# Single-reaction test for crossing tie lines

Four line compounds A, B, C and D lie in a ternary section, and the segment A–B crosses the segment C–D. At most one of the two segments can be a tie line. If no other phase competes, the sign of one reaction Gibbs energy decides which:

$$aA+bB=cC+dD,\qquad \Delta G=cG_C+dG_D-aG_A-bG_B .$$

For $\Delta G<0$ the films C and D are stable in contact and A and B react. For $\Delta G>0$ the roles are exchanged. For $\Delta G=0$ the two pairs have equal Gibbs energy and all four phases can coexist.

## Premises and conventions

1. Temperature $T$ and pressure $p$ are fixed. The films exchange no atoms with their surroundings, so equilibrium is the minimum of the Gibbs energy at fixed numbers of atoms.
2. Each phase is a line compound: its composition is fixed. An element with no dissolved atoms counts as one.
3. The Gibbs energy of a stack is the sum of the bulk Gibbs energies of its phases. Interface and strain energies are left out.
4. The two segments cross at a point $X$ that is interior to both, and they do not lie on one line.
5. A, B, C and D are the admitted phases. The section on further phases drops this premise.

The vector $\mathbf n_i$ lists the numbers of atoms of the three elements in one formula unit of phase $i$. The sum of its entries is $N_i$, and $\mathbf x_i=\mathbf n_i/N_i$ is the vector of atom fractions. $G_i$ is the Gibbs energy per formula unit and $g_i=G_i/N_i$ the Gibbs energy per atom. The coefficients $a,b,c,d$ count formula units.

A segment is called a **tie line** if, at every composition in its interior, the mixture of its two end phases has a lower Gibbs energy than every other mixture of admitted phases with the same atoms. Two films are called **stable in contact** if the segment between them is a tie line.

## Step 1: the crossing gives the balanced reaction

The crossing point belongs to both segments. There are therefore numbers $s$ and $t$ between 0 and 1 with

$$\mathbf x_X=(1-s)\,\mathbf x_A+s\,\mathbf x_B=(1-t)\,\mathbf x_C+t\,\mathbf x_D .$$

Take $N$ atoms of this composition and insert $\mathbf x_i=\mathbf n_i/N_i$. The result is

$$a\,\mathbf n_A+b\,\mathbf n_B=c\,\mathbf n_C+d\,\mathbf n_D,$$

$$a=\frac{N(1-s)}{N_A},\quad b=\frac{Ns}{N_B},\quad c=\frac{N(1-t)}{N_C},\quad d=\frac{Nt}{N_D}.$$

This is the element balance of the exchange reaction, and all four coefficients are positive.

The converse also holds. Suppose that a balanced reaction has positive $a,b,c,d$. Both sides contain the same number of atoms, $N=aN_A+bN_B=cN_C+dN_D$. Division of the balance by $N$ turns each side into an average of two compositions with positive weights that sum to 1. The two averages are equal, so they name a point interior to both segments. A balanced equation with A and B on one side and C and D on the other thus proves the crossing without a drawing, provided the four compositions do not lie on one line.

## Step 2: no second independent reaction exists

The test uses a single reaction, so it must be shown that the four phases have no other way to exchange atoms.

First, A, C and D do not lie on one line. If they did, the line through C and D would contain both A and $X$. These are two distinct points of the line through A and B, so the two lines would coincide, against premise 4.

Second, $\mathbf n_A$, $\mathbf n_C$ and $\mathbf n_D$ are therefore linearly independent. To see this, suppose that $\lambda_A\mathbf x_A+\lambda_C\mathbf x_C+\lambda_D\mathbf x_D=0$ with coefficients that are not all zero. Since the entries of each $\mathbf x_i$ sum to 1, adding the three components gives $\lambda_A+\lambda_C+\lambda_D=0$. One composition could then be written as a combination of the other two with weights that sum to 1, which would put all three on one line.

Now let the amounts of the four phases, in formula units, change by $\delta_A,\delta_B,\delta_C,\delta_D$ while the atoms are conserved:

$$\delta_A\mathbf n_A+\delta_B\mathbf n_B+\delta_C\mathbf n_C+\delta_D\mathbf n_D=0 .$$

Define $\xi$ by $\delta_B=-b\,\xi$. Add $\xi$ times the balance $a\mathbf n_A+b\mathbf n_B-c\mathbf n_C-d\mathbf n_D=0$. The term in $\mathbf n_B$ drops out:

$$(\delta_A+a\xi)\,\mathbf n_A+(\delta_C-c\xi)\,\mathbf n_C+(\delta_D-d\xi)\,\mathbf n_D=0 .$$

By linear independence each bracket is zero, so

$$(\delta_A,\delta_B,\delta_C,\delta_D)=\xi\,(-a,-b,+c,+d).$$

Every possible change is the exchange reaction, run by some extent $\xi$. Positive $\xi$ consumes A and B.

## Step 3: at most one segment is a tie line

Compare the two mixtures at the crossing point. Per atom, their Gibbs energies differ by

$$\Delta g_X=(1-t)g_C+t\,g_D-(1-s)g_A-s\,g_B .$$

Step 1 gives $aG_A=N(1-s)g_A$, and the other three terms follow in the same way. Hence

$$\Delta g_X=\frac{\Delta G}{N},\qquad N=aN_A+bN_B .$$

If A–B is a tie line, its mixture is the lower one at $X$, so $\Delta G>0$. If C–D is a tie line, then $\Delta G<0$. The two conditions exclude each other, which proves the first statement.

## Step 4: the sign decides for every film thickness

Step 3 compares the pairs at one composition. Films can have any ratio of thicknesses, so the whole segment has to be covered.

Let the stack start with amounts $m_A,m_B,m_C,m_D\ge 0$. After an extent $\xi$ its Gibbs energy is

$$G(\xi)=(m_A-a\xi)G_A+(m_B-b\xi)G_B+(m_C+c\xi)G_C+(m_D+d\xi)G_D .$$

Collecting the terms in $\xi$ gives

$$G(\xi)=G(0)+\xi\,\Delta G .$$

The function is linear because each $G_i$ is a constant at fixed $T$ and $p$. No amount may become negative, which limits the extent to

$$-\min\!\left(\frac{m_C}{c},\frac{m_D}{d}\right)\le\xi\le\min\!\left(\frac{m_A}{a},\frac{m_B}{b}\right).$$

**Case $\Delta G<0$.** The minimum lies at the upper limit of $\xi$.

- A stack of C and D has $m_A=m_B=0$. Its upper limit is $\xi=0$, so it already sits at its minimum, and every other allowed state is higher. This holds for any positive $m_C$ and $m_D$, so C–D is a tie line.
- A stack of A and B has $m_C=m_D=0$ and a positive upper limit. Its Gibbs energy falls until A or B is used up. The final state contains C, D and whatever is left of A or B.

**Case $\Delta G>0$.** The minimum lies at the lower limit. The same argument with the pairs exchanged makes A–B the tie line, and C and D react.

**Case $\Delta G=0$.** $G$ does not depend on $\xi$. Neither segment meets the strict definition of a tie line, and all four phases can coexist. If $\Delta G$ vanishes at a temperature $T_0$ and the reaction entropy $\Delta S$ is not zero there, then $(\partial\Delta G/\partial T)_p=-\Delta S$ shows that $\Delta G$ changes sign at $T_0$. The stable pair is then a different one on each side of $T_0$.

The limits on $\xi$ also settle the remaining contacts. A stack of A and C has $m_B=m_D=0$, so both limits are zero and no reaction is possible. The same holds for A–D, B–C and B–D. Within the four-phase system these four contacts are stable for either sign of $\Delta G$.

## Check: height above a plane

The same sign follows from chemical potentials. Let $\boldsymbol\mu$ be the vector of chemical potentials of the three elements that is fixed by coexistence of A, C and D:

$$\boldsymbol\mu\cdot\mathbf n_A=G_A,\qquad \boldsymbol\mu\cdot\mathbf n_C=G_C,\qquad \boldsymbol\mu\cdot\mathbf n_D=G_D .$$

These equations have one solution, since the three vectors are linearly independent. Insert the element balance $b\,\mathbf n_B=c\,\mathbf n_C+d\,\mathbf n_D-a\,\mathbf n_A$:

$$b\,(G_B-\boldsymbol\mu\cdot\mathbf n_B)=bG_B-cG_C-dG_D+aG_A=-\Delta G .$$

Therefore

$$G_B-\boldsymbol\mu\cdot\mathbf n_B=-\frac{\Delta G}{b}.$$

For $\Delta G<0$ phase B lies above the plane through A, C and D. One formula unit of B costs more than its atoms do in that three-phase mixture, so B does not form from it. This agrees with Step 4.

## What a further phase changes

Now admit more phases and drop premise 5. The two halves of the verdict behave differently.

- **The rejection survives.** If $\Delta G<0$, a stack of A and B can still lower its Gibbs energy by forming C and D. Further phases add possible states and remove none. A–B is therefore not a tie line.
- **The acceptance must be tested again.** A further phase E may open a reaction that consumes C and D. If a segment from E to an admitted phase crosses C–D, the same test applies to the new pair of segments. A negative Gibbs energy for the reaction that consumes C and D removes C–D from the tie lines.

## Formation energies and oxygen pressures

Let $G_i^{\mathrm f}$ be the Gibbs energy of formation per formula unit from the elements in their reference states at the same $T$. Then $G_i=G_i^{\mathrm f}+\boldsymbol\mu^\circ\cdot\mathbf n_i$, where $\boldsymbol\mu^\circ$ holds the Gibbs energies per atom of the reference states. In $\Delta G$ the reference terms add up to

$$\boldsymbol\mu^\circ\cdot(c\,\mathbf n_C+d\,\mathbf n_D-a\,\mathbf n_A-b\,\mathbf n_B)=0 ,$$

so formation energies may replace the $G_i$.

For the exchange $\mathrm{Ti+SiO_2=TiO_2+Si}$ the solid elements are themselves reference phases and have zero formation energy. This leaves

$$\Delta G=G^{\mathrm f}_{\mathrm{TiO_2}}-G^{\mathrm f}_{\mathrm{SiO_2}} .$$

The result can be read as a comparison of oxygen pressures. Treat $\mathrm{O_2}$ as an ideal gas with reference pressure $p^\circ$, and neglect the effect of pressure on the solids. If the gas is in equilibrium with an element and its dioxide, then

$$G^{\mathrm f}=k_BT\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.$$

Subtracting this relation for Si/SiO₂ from the one for Ti/TiO₂ gives

$$\Delta G=k_BT\ln\frac{p_{\mathrm{Ti/TiO_2}}}{p_{\mathrm{Si/SiO_2}}}.$$

The exchange runs to the right when the Ti/TiO₂ pair has the lower equilibrium oxygen pressure.

## Numerical illustration: a model of Ti on SiO₂

The model admits Ti, SiO₂, TiO₂ and Si at 900 K. Formation from the elements is assumed to lower the Gibbs energy by 8.1 eV per formula unit for TiO₂ and by 7.8 eV for SiO₂, so both formation energies are negative. The verdicts below belong to this model.

**Crossing.** Set A = Ti, B = SiO₂, C = TiO₂ and D = Si. The equation

$$\mathrm{Ti+SiO_2=TiO_2+Si}$$

is balanced with $a=b=c=d=1$. In the order (Ti, Si, O), the crossing point has the atom fractions $(1/4,\,1/4,\,1/2)$, with $s=3/4$ and $t=1/4$. It is interior to both segments.

**Sign.** The reaction Gibbs energy is

$\Delta G=$ −0.300 eV per formula unit of TiO₂ formed.

With $N=4$ atoms in the reaction, the gap at the crossing point is −75 meV per atom. The sign is negative, so TiO₂–Si is the tie line of the four-phase model, and Ti on SiO₂ is not stable.

**Oxygen pressures.** The ratio of the equilibrium pressure over Ti/TiO₂ to that over Si/SiO₂ is 0.0209. It is smaller than 1, in agreement with the sign of $\Delta G$.

**Films.** Let the stack start with 5 × 10¹⁶ Ti atoms per cm² on 2 × 10¹⁷ formula units of SiO₂ per cm². Ti is the scarcer reactant and sets the final extent. The amounts, in atoms or formula units per cm², are:

| Phase | Start | End |
|---|---|---|
| Ti | 5 × 10¹⁶ | 0 |
| SiO₂ | 2 × 10¹⁷ | 1.50 × 10¹⁷ |
| TiO₂ | 0 | 5 × 10¹⁶ |
| Si | 0 | 5 × 10¹⁶ |

The Gibbs energy of the stack changes by −24.0 J/m².

**A fifth phase.** Add a silicide of composition TiSi₂ to the model. Its formation from the elements is assumed to lower the Gibbs energy by 1.3 eV per formula unit. The balanced equation

$$\mathrm{TiO_2+3\,Si=TiSi_2+SiO_2}$$

has positive coefficients, so the segment TiSi₂–SiO₂ crosses TiO₂–Si. Its reaction Gibbs energy is

$$\Delta G'=G^{\mathrm f}_{\mathrm{TiSi_2}}+G^{\mathrm f}_{\mathrm{SiO_2}}-G^{\mathrm f}_{\mathrm{TiO_2}}=G^{\mathrm f}_{\mathrm{TiSi_2}}-\Delta G .$$

It is negative when the silicide's formation energy lies below $\Delta G$, that is, below −0.300 eV. The assumed silicide meets this condition, with $\Delta G'=$ −1 eV. In the five-phase model TiO₂ and Si therefore react in contact, and TiO₂–Si is no longer a tie line. The rejection of Ti on SiO₂ stands in both models.

While $\Delta G$ for the reaction of Ti with SiO₂ is the same for every silicide, $\Delta G'$ for the reaction of TiO₂ with Si falls as the silicide becomes more stable, and changes sign where $-G^{\mathrm f}_{\mathrm{TiSi_2}}$ reaches 0.300 eV. Both are plotted against $-G^{\mathrm f}_{\mathrm{TiSi_2}}$, with the formation energies of TiO₂ and SiO₂ held at −8.1 eV and −7.8 eV per formula unit. The assumed silicide, at 1.3 eV, lies well beyond the sign change.

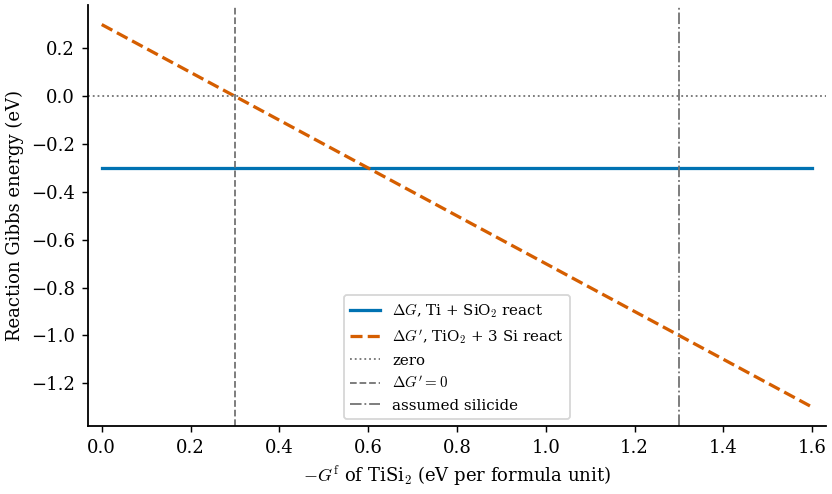

